# Hole pitch of least damping: a perforated silicon carbide plate in hydrogen

## Problem

A rigid silicon carbide plate of thickness $t$ = 15 µm and area $A$ = 1 mm² (holes included) is suspended parallel to a flat substrate across a gap $h$ = 1.5 µm. It vibrates along its normal with a natural frequency $f_0$ = 20 kHz. The surrounding gas is hydrogen at $p_0$ = 100 kPa and $T$ = 300 K, with molecular mass $m$ = 2.016 amu. Circular holes pierce the plate on a triangular lattice of pitch $s$, the distance between neighbouring centres. The holes take up a fixed fraction $\phi$ = 0.1 of the area, and the pitch is free.

Three material parameters are assumed: a gas viscosity $\mu$ = 9 × 10⁻⁶ Pa s, a plate density $\rho_s$ = 3200 kg/m³ and, for part 5 alone, a slip length $\ell$ = 0.1 µm. The numerical results therefore belong to a model plate and a model gas with these parameters.

1. Derive the damping coefficient per unit area, $c/A$, from the flow in the gap and the flow through the holes.
2. Find the pitch at which $c/A$ is least, the hole diameter at that pitch, and the least value of $c/A$.
3. Find the quality factor and the thermal acceleration noise at that pitch.
4. Find the range of pitch in which the damping stays within 10 % of its minimum.
5. Find how the optimum moves when the gas slips at the walls.

### Premises and conventions

The plate moves toward the substrate with speed $v$, and the gas resists with a force $F = cv$. Pressures $p$ are measured from the ambient pressure $p_0$. The model consists of the following premises.

- **Gas.** It is Newtonian, isothermal and incompressible, and its inertia is dropped. In parts 1 to 4 it does not slip at the walls.
- **Motion.** The amplitude is small compared with $h$, so the gap is constant in the flow equations.
- **Cells.** All holes are equivalent, and no gas escapes at the outer edge of the plate. The hexagon around each hole is replaced by a circle of equal area and radius $b$, with no flow across its rim.
- **Film.** Between the hole radius $a$ and the cell radius $b$ the flow obeys the lubrication equations, which take $h$ as small compared with $b-a$.
- **Hole.** The flow is fully developed Poiseuille flow over the whole thickness, which takes $a$ as small compared with $t$.
- **Junction and outlet.** The pressure beneath a hole is uniform and equals the film pressure $p_a$ at its edge. The upper face of the plate is at $p=0$. No loss is assigned to the turning of the flow or to the ends of the hole.

Equating the area of the circle to that of the hexagon relates $b$ to the pitch, and the open fraction fixes the radius ratio $r$:

$$\pi b^2=\frac{\sqrt3}{2}s^2,\qquad r=\frac ab=\sqrt\phi .$$

Changing the pitch at fixed $\phi$ thus scales $a$ and $b$ together.

## Solution

### 1. Damping per unit area

**Flow in the film.** Let $R$ be the distance from the axis of the hole and $z$ the height above the substrate. In the lubrication equations $p$ depends on $R$ alone, and the radial velocity $u$ obeys $\mu\,\partial^2u/\partial z^2=dp/dR$. With $u=0$ at $z=0$ and $z=h$, the velocity and the outward volume flow $q$ per unit length of circumference are

$$u=-\frac{z(h-z)}{2\mu}\frac{dp}{dR},\qquad q=\int_0^h u\,dz=-\frac{h^3}{12\mu}\frac{dp}{dR}.$$

The ring between $R$ and $b$ loses volume at the rate $\pi(b^2-R^2)v$. No gas crosses the rim, so this volume flows inward through the circle of radius $R$, which gives $-2\pi Rq=\pi(b^2-R^2)v$. Hence

$$\frac{dp}{dR}=\frac{6\mu v}{h^3}\,\frac{b^2-R^2}{R},\tag{1}$$

and integration from the edge of the hole yields

$$p(R)=p_a+\frac{6\mu v}{h^3}\left[b^2\ln\frac Ra-\frac{R^2-a^2}{2}\right].\tag{2}$$

The excess of this pressure over $p_a$ pushes on the underside of the plate with a force $F_f$. We integrate by parts, taking $-\pi(b^2-R^2)$ as the antiderivative of $2\pi R$. The boundary term vanishes at $R=b$ through this factor and at $R=a$ because $p=p_a$ there:

$$F_f=\int_a^b(p-p_a)\,2\pi R\,dR=\int_a^b\pi(b^2-R^2)\frac{dp}{dR}\,dR .$$

Inserting (1) and substituting $\xi=R/b$ gives

$$F_f=\frac{12\pi\mu b^4}{h^3}\,G(r)\,v,\tag{3}$$

$$G(r)=\frac12\int_r^1\frac{(1-\xi^2)^2}{\xi}\,d\xi=-\frac12\ln r-\frac38+\frac{r^2}{2}-\frac{r^4}{8}.\tag{4}$$

The integrand is positive, so $G>0$ for $0<r<1$, and $G$ decreases as $r$ grows.

**Flow in the hole.** We work in the frame of the plate. The space between the substrate and the plane of the underside has volume $\pi b^2h$ per cell, including the part beneath the hole. It shrinks at the rate $\pi b^2v$, so the volume flow through the hole, relative to its wall, is $\dot V=\pi b^2v$.

The pressure falls from $p_a$ to zero over the length $t$. The axial velocity $w$ then obeys

$$\frac{\mu}{R}\frac{d}{dR}\left(R\frac{dw}{dR}\right)=-\frac{p_a}{t}.$$

The solution that is regular on the axis and vanishes at $R=a$ is

$$w=\frac{p_a}{4\mu t}(a^2-R^2),\qquad \dot V=\int_0^a w\,2\pi R\,dR=\frac{\pi a^4p_a}{8\mu t}.$$

Equating the two expressions for $\dot V$ and using $a=rb$ gives

$$p_a=\frac{8\mu t}{r^4b^2}\,v.\tag{5}$$

This pressure loads the plate in two ways. It acts on the solid annulus with the force $\pi(b^2-a^2)p_a$. It also drives the gas up the hole, where the wall stress $\mu|dw/dR|=p_aa/(2t)$ acts on the area $2\pi at$ and gives the force $\pi a^2p_a$. Both forces oppose the motion, and their sum is

$$F_h=\pi b^2p_a=\frac{8\pi\mu t}{r^4}\,v.\tag{6}$$

**Sum.** The plate contains $A/(\pi b^2)$ cells, each carrying the force $F_f+F_h$. Therefore

$$\frac cA=K_fb^2+\frac{K_h}{b^2},\qquad K_f=\frac{12\mu G}{h^3},\qquad K_h=\frac{8\mu t}{r^4}.\tag{7}$$

$K_f$ has the unit Pa s/m³ and $K_h$ the unit Pa s m, so both terms are in Pa s/m, a pressure per unit speed. The film term rises with the pitch because the force (3) on a cell grows as $b^4$ while the number of cells falls as $b^{-2}$. The hole term falls with the pitch because the force (6) on a cell is independent of $b$.

### 2. The optimal pitch

At fixed $r$ both $K_f$ and $K_h$ are constants. Completing the square in (7) gives

$$\frac cA=\left(\sqrt{K_f}\,b-\frac{\sqrt{K_h}}{b}\right)^2+2\sqrt{K_fK_h}.$$

The damping is least when the bracket vanishes, at $b^4=K_h/K_f$. Marking values at this optimum with a star, we have

$$\boxed{\;b_*^4=\frac{2\,t\,h^3}{3\,r^4\,G},\qquad \frac{c_*}{A}=8\mu\sqrt{\frac{6\,t\,G}{h^3r^4}}\;}\tag{8}$$

Three consequences follow.

- At the optimum the film and the holes each supply half of the damping.
- The viscosity cancels from $b_*$, so the optimal pitch is set by the geometry and scales as $t^{1/4}h^{3/4}$. The least damping scales as $\mu\,t^{1/2}h^{-3/2}$.
- Both $G$ and $r^{-4}$ decrease as $r$ grows, so $c_*$ falls steadily with the open fraction. The model has an optimal pitch at each open fraction, but no stationary point in the open fraction itself.

**Numbers.** The open fraction gives $r$ = 0.316 and $r^4=\phi^2$ = 0.010, and (4) gives $G$ = 0.2494. The coefficients in (7) are

$K_f$ = 12 × (9 × 10⁻⁶ Pa s) × 0.2494 / (1.5 × 10⁻⁶ m)³ = 7.98 × 10¹² Pa s/m³,

$K_h$ = 8 × (9 × 10⁻⁶ Pa s) × (1.5 × 10⁻⁵ m) / 0.010 = 1.08 × 10⁻⁷ Pa s m.

The first formula in (8) becomes

$b_*^4$ = 2 × (15 µm) × (1.5 µm)³ / (3 × 0.010 × 0.2494) = 1.35 × 10⁴ µm⁴.

The cell radius is thus $b_*$ = 10.8 µm and the hole radius is $a_*=rb_*$ = 3.41 µm. The pitch is

$s_*=b_*\sqrt{2\pi/\sqrt3}$ = **20.5 µm**,

with holes of diameter $2a_*$ = **6.82 µm**. The least damping per unit area is

$c_*/A=2\sqrt{K_fK_h}$ = **1.86 kPa s/m**.

For the whole plate,

$c_*$ = (1860 Pa s/m) × (1.0 × 10⁻⁶ m²) = 0.00186 N s/m.

**Ratios that the premises take as small.** Two of these ratios are geometric. A third compares gas inertia, $\rho_g\omega_0w$, with the viscous force density, $\mu w/a^2$. Here $\omega_0=2\pi f_0$, and the ideal gas law gives the density $\rho_g=p_0m/(k_BT)$ = 0.0808 kg/m³.

The fourth concerns compression. An isothermal gas changes its density by the fraction $p/p_0$, so an oscillating pressure stores volume in the film at a rate of amplitude $\omega_0hp/p_0$ per unit area, to be compared with $v$. By (1) the pressure is greatest at the rim of the cell, where (2) and (5) give $p(b_*)/v$ = 2.23 kPa s/m.

| Premise | Ratio | Value at the optimum |
|---|---|---|
| Thin film | $h/(b_*-a_*)$ | 0.20 |
| Long hole | $a_*/t$ | 0.23 |
| No gas inertia | $\rho_g\omega_0a_*^2/\mu$ | 0.013 |
| Incompressible film | $\omega_0h\,p(b_*)/(p_0v)$ | 0.0042 |

The two geometric ratios are the largest of the four.

### 3. Quality factor and thermal noise

We take the plate as the whole moving mass and the gas as the sole source of loss. The mass is

$M=\rho_s(1-\phi)At$ = (3200 kg/m³) × 0.90 × (1.0 × 10⁻⁶ m²) × (1.5 × 10⁻⁵ m) = 4.32 × 10⁻⁸ kg.

It does not depend on the pitch. At the given natural frequency, the pitch of least damping is therefore also the pitch of greatest quality factor $Q=M\omega_0/c$:

$Q_*$ = (4.32 × 10⁻⁸ kg) × (1.26 × 10⁵ s⁻¹) / (0.00186 N s/m) = **2.92**.

By the classical fluctuation–dissipation theorem, a damper in equilibrium at temperature $T$ exerts a random force with one-sided spectral density $4k_BTc$ per hertz. At the optimum its square root is

$\sqrt{4k_BTc_*}$ = 5.55 pN/√Hz.

Dividing by the mass gives the acceleration of the frame that would load the plate equally:

$\sqrt{4k_BTc_*}/M$ = **128 µm s⁻²/√Hz**.

This noise is proportional to $\sqrt c$ at fixed mass, so it too is least at $s_*$.

### 4. Tolerance on the pitch

Let $x=s/s_*=b/b_*$. Each term of (7) equals half of $c_*/A$ at $x=1$, so

$$\frac{c}{c_*}=\frac12\left(x^2+\frac1{x^2}\right).\tag{9}$$

This expression is unchanged under $x\to1/x$. A pitch too large by some factor costs as much as a pitch too small by the same factor, with the film and the holes exchanging their shares:

| $x$ | Pitch (µm) | Film term (kPa s/m) | Hole term (kPa s/m) | $c/A$ (kPa s/m) |
|---|---|---|---|---|
| 2/3 | 13.7 | 0.41 | 2.09 | 2.50 |
| 1 | 20.5 | 0.93 | 0.93 | 1.86 |
| 3/2 | 30.8 | 2.09 | 0.41 | 2.50 |

Setting $c/c_*=k$ in (9) gives the quadratic $x^4-2kx^2+1=0$ in $x^2$, whose positive roots are

$$x_\pm=\left(k\pm\sqrt{k^2-1}\right)^{1/2}.$$

For $k$ = 1.10 these are $x_-$ = 0.801 and $x_+$ = 1.25. The damping stays within 10 % of its minimum for pitches from **16.5 µm to 25.6 µm**, provided the hole diameter is scaled with the pitch.

The tolerance found by setting $c/c_*=k$ in (9) can be read from the plot of the two terms of (7) and their sum against the pitch, with $\phi$ = 0.1, $h$ = 1.5 µm and $t$ = 15 µm held fixed and no slip. The rising film term crosses the falling hole term at $s_*$ = 20.5 µm, where the sum is least, and on the logarithmic pitch axis the sum is symmetric about this point. It lies below the horizontal line, drawn for $k$ = 1.10, between 16.5 µm and 25.6 µm.

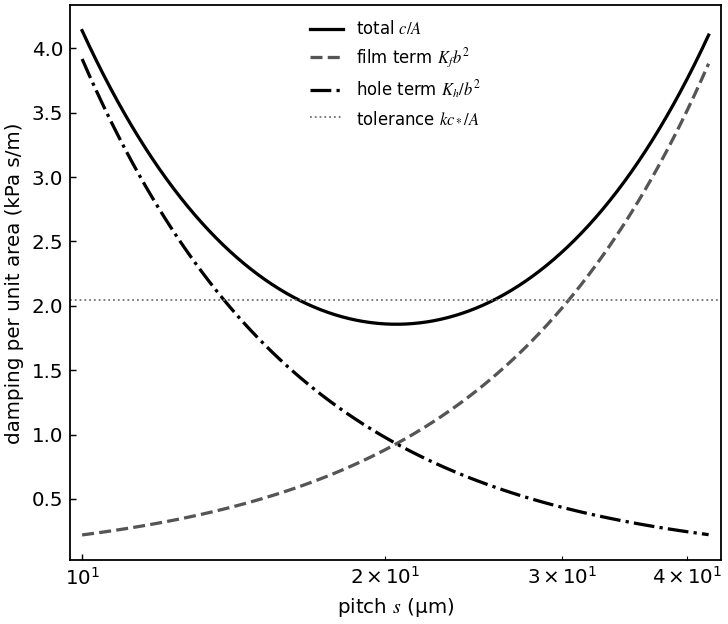

### 5. Slip at the walls

We now replace the no-slip premise by the Navier condition: the tangential velocity of the gas relative to a wall equals $\ell$ times its derivative along the normal pointing into the gas. The flow equations are unchanged, and each velocity profile gains a term that is uniform across its channel:

$$u=-\frac{z(h-z)+\ell h}{2\mu}\frac{dp}{dR},\qquad w=\frac{p_a}{4\mu t}\left(a^2-R^2+2\ell a\right).$$

Integration over the two cross-sections gives

$$q=-\frac{h^3}{12\mu}\left(1+\frac{6\ell}{h}\right)\frac{dp}{dR},\qquad \dot V=\frac{\pi a^4p_a}{8\mu t}\left(1+\frac{4\ell}{a}\right).$$

The volume balances are the same as before, and the wall stress in the hole is still $p_aa/(2t)$. The film term of (7) is therefore divided by $S=1+6\ell/h$ and the hole term by $1+4\ell/a$. The second factor depends on the pitch through $a=xa_*$. Keeping the no-slip values $b_*$, $a_*$ and $c_*$ as scales and writing $\varepsilon=4\ell/a_*$, we obtain

$$\frac{c}{c_*}=\frac12\left[\frac{x^2}{S}+\frac{1}{x(x+\varepsilon)}\right].\tag{10}$$

Both terms are convex for $x>0$, and their sum diverges as $x\to0$ and as $x\to\infty$, so there is a single minimum. Setting the derivative to zero gives

$$2x^3(x+\varepsilon)^2=S\,(2x+\varepsilon).\tag{11}$$

For $\ell=0$ this reduces to $x^4=1$, which recovers (8).

The assumed slip length gives $S$ = 1.40 and $\varepsilon$ = 0.117. The numerical root of (11) is $x$ = 1.046, so the optimal pitch moves to **21.5 µm**. There (10) gives $c/c_*$ = 0.802, that is $c/A$ = **1.49 kPa s/m**, and the quality factor rises to 3.65.

Slip thus lowers the least damping of the model by 20 % and raises the optimal pitch by 4.6 %. If the plate keeps the no-slip pitch of 20.5 µm, (10) at $x=1$ gives $c/c_*$ = 0.805, which is 0.37 % above the minimum with slip. For these parameters the pitch from (8) gives a damping within 1 % of the least value, with or without slip.